# How strongly does a hollow site bind? Limits and scaling for H on Ni(111)

Dear colleague,

If an H atom has one unit of bond order to share, spreading it equally over $n$ metal atoms gives the binding energy

$$Q_n=Q_0\left(2-\frac1n\right),$$

where $Q_0$ is the depth of a single metal–H bond. The threefold hollow therefore binds with $5Q_0/3$.

## The model

Each metal–H pair at distance $r_i$ has the Morse energy

$$E_i=-Q_0(2x_i-x_i^2),\qquad x_i=e^{-(r_i-r_0)/a},$$

with its zero at infinite separation. Here $x_i$ is the bond order, $r_0$ the single-bond length and $a$ the range. The sum runs over the $n$ metal atoms of the site, which are held fixed. Conservation enters as a ceiling, $\sum x_i\le1$. Raising any $x_i<1$ lowers the energy, so the full unit is used wherever the geometry permits. Then

$$E=-Q_0\left(2-\sum_i x_i^2\right).$$

At fixed sum, $\sum x_i^2$ is smallest for equal shares $x_i=1/n$, where it equals $1/n$. This gives $Q_n$, and each bond has length $r_n=r_0+a\ln n$.

For H in the threefold hollow of Ni(111) I use a model with assumed values $Q_0=$ 1.6 eV, $r_0=$ 1.5 Å, $a=$ 0.2 Å and metal spacing $d=$ 2.5 Å. The temperature is 300 K. All numbers below belong to this model.

## Dimensional analysis

The energies are $Q_0$ and $k_BT$; the lengths are $r_0$, $a$ and $d$. The dimensionless groups are thus $\theta=Q_0/k_BT$, $r_0/a$, $d/a$ and $n$. Once the full bond order is reached, $Q_n/Q_0$ depends on $n$ alone: doubling $Q_0$ doubles every site energy, and changing $a$ moves the atom without changing its binding.

## Coordination: small and large $n$

| Site | $n$ | $Q_n/Q_0$ | $Q_n$ (eV) | $r_n$ (Å) |
|---|---:|---:|---:|---:|
| top | 1 | 1 | 1.60 | 1.5 |
| bridge | 2 | 3/2 | 2.40 | 1.64 |
| hollow | 3 | 5/3 | 2.67 | 1.72 |

For large $n$ the energy approaches $2Q_0$ from below, with correction $-Q_0/n$. Half of the total gain over the top site is reached at $n=2$.

To see why $n=2$ marks the crossover, let the total bond order be $X$ instead of one. Equal sharing gives

$$Q(X)=Q_0\left(2X-\frac{X^2}{n}\right),\qquad 0\le X\le n.$$

For $X\ll n$ this is $2XQ_0$, with correction $-Q_0X^2/n$. Near saturation, $X=n-\xi$, it is $nQ_0-Q_0\xi^2/n$. The two leading forms meet at $X=n/2$. With $X=1$, the top site is saturated, the bridge sits at the crossover, and the hollow lies on the weak-bond side.

One more metal atom adds

$$Q_{n+1}-Q_n=\frac{Q_0}{n(n+1)}.$$

This equals $k_BT$ at $n_*=\sqrt{\theta+1/4}-1/2$, which is $\sqrt\theta-1/2$ for large $\theta$, with correction $1/(8\sqrt\theta)$. For $\theta<2$ even the step from top to bridge gains less than $k_BT$. In the model $\theta=$ 61.9 and $n_*=$ 7.38.

## Lengths: $a$, $r_0$ and $d$

The hollow centre lies $d/\sqrt3$ from each corner of its triangle, so the height $h$ of the H atom obeys

$$h^2=r_3^2-\frac{d^2}{3}=h_0^2+2r_0\ell+\ell^2,\qquad \ell=a\ln3,\quad h_0^2=r_0^2-\frac{d^2}{3}.$$

For $h_0^2>0$, which holds here, the range $a$ has three regimes:

- **Short range**, $a\ll a_1=h_0^2/(2r_0\ln3)$: $h\approx h_0+r_0\ell/h_0$.
- **Intermediate range**, $a_1<a<a_2=2r_0/\ln3$: the term $2r_0\ell$ is the largest of the three.
- **Long range**, $a\gg a_2$: $h\approx\ell+r_0-d^2/(6\ell)$.

The crossovers are $a_1=$ 0.0506 Å and $a_2=$ 2.73 Å, so the assumed $a$ is intermediate. The height is 0.935 Å.

As a function of spacing, $h\approx r_3-d^2/(6r_3)$ for small $d$. The height reaches zero at

$$d_c=\sqrt3\,(r_0+a\ln3),$$

and just below this spacing $h\approx\sqrt{2d_c(d_c-d)/3}$. Here $d_c=$ 2.98 Å, which exceeds the assumed $d$. A larger $r_0$ raises $d_c$ by $\sqrt3$ times the change.

For $d>d_c$ an atom kept on the threefold axis can no longer collect one unit of bond order. Its best position is in the metal plane, where

$$X=e^{-(d-d_c)/(\sqrt3a)},\qquad Q=Q_0\left(2X-\frac{X^2}{3}\right).$$

Just above $d_c$,

$$Q\approx Q_0\left[\frac53-\frac{4(d-d_c)}{3\sqrt3\,a}\right].$$

Far above it, $Q\approx2Q_0X$, with correction $-Q_0X^2/3$. The crossover width is the decay length $\sqrt3a=$ 0.346 Å.

## Unequal sharing and the hop

For motion across the surface I take the bond orders themselves as coordinates, without the link to $d$, and require that the bonded metal atoms belong to one triangle. The allowed states are $x_i\ge0$ with $x_1+x_2+x_3=1$. Define the imbalance $s=\sum(x_i-1/3)^2$. Then

$$E=-\frac53Q_0+Q_0s.$$

A path to another hollow must cross an edge of this triangle of states, where one bond order vanishes. The lowest point on an edge is its midpoint, the bridge, with $s=1/6$. The hop barrier is therefore

$$Q_3-Q_2=\frac{Q_0}{6},$$

or 0.267 eV. Removing the H atom to infinity costs $5Q_0/3$, ten times as much, whatever the value of $Q_0$.

## Temperature: small and large $\theta$

Treat the motion classically and give equal areas of the triangle of states equal weight before the Boltzmann factor $e^{-\theta s}$.

**Cold, $\theta\gg1$.** States of given $s$ form a circle of area $\pi s$. The fraction $w(s)$ of the circle inside the triangle is 1 up to $s=1/6$, then

$$w=1-\frac3\pi\arctan\sqrt{6s-1}$$

up to the corners at $s=2/3$. With $Z=\int_0^{2/3}we^{-\theta s}\,ds$, integration by parts gives $\theta Z=1-\varepsilon$, where $\varepsilon=\int_{1/6}^{2/3}(-w')e^{-\theta s}\,ds$. Since $\langle s\rangle=-d\ln Z/d\theta$ and $-sw'=3/(2\pi\sqrt{6s-1})$, the region near $s=1/6$ supplies the leading correction:

$$\langle s\rangle\approx\frac1\theta-\frac{3}{2\sqrt{6\pi\theta}}\,e^{-\theta/6}.$$

**Hot, $\theta\ll1$.** Uniform averages over the triangle are $\langle x_i^2\rangle=1/6$, $\langle x_i^4\rangle=1/15$ and $\langle x_i^2x_j^2\rangle=1/90$ for $i\ne j$. They give $s$ a mean of $1/6$ and a variance of $4/15-1/4=1/60$. Because $d\langle s\rangle/d\theta$ is minus the variance,

$$\langle s\rangle\approx\frac16-\frac{\theta}{60}.$$

The leading forms $1/\theta$ and $1/6$ meet at $\theta=6$, that is, at $k_BT=Q_0/6$. The thermal crossover energy is thus the hop barrier.

$\theta$ is varied in the plot, which compares the full classical average $\langle s\rangle$ with its two leading forms; no other parameter enters these curves. The full average stays below both forms, bending from the hot value $1/6$ towards the cold law $1/\theta$ around their meeting point at $\theta=6$. The model at 300 K, with $\theta=$ 61.9, lies well on the cold side.

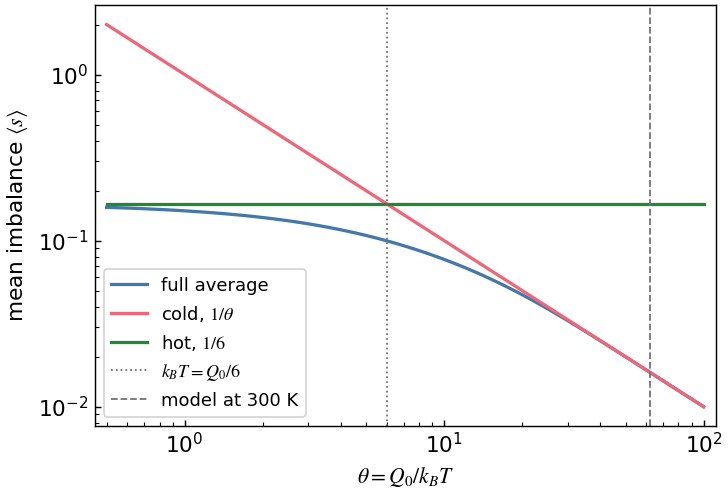

At 300 K, $k_BT$ is 25.9 meV, below the barrier. The cold form gives $\langle s\rangle=$ 0.0162, with a correction of magnitude 1.5 × 10⁻⁶. The root-mean-square imbalance is 0.127, so the H atom stays close to equal sharing compared with the bridge value $\sqrt{1/6}=$ 0.408.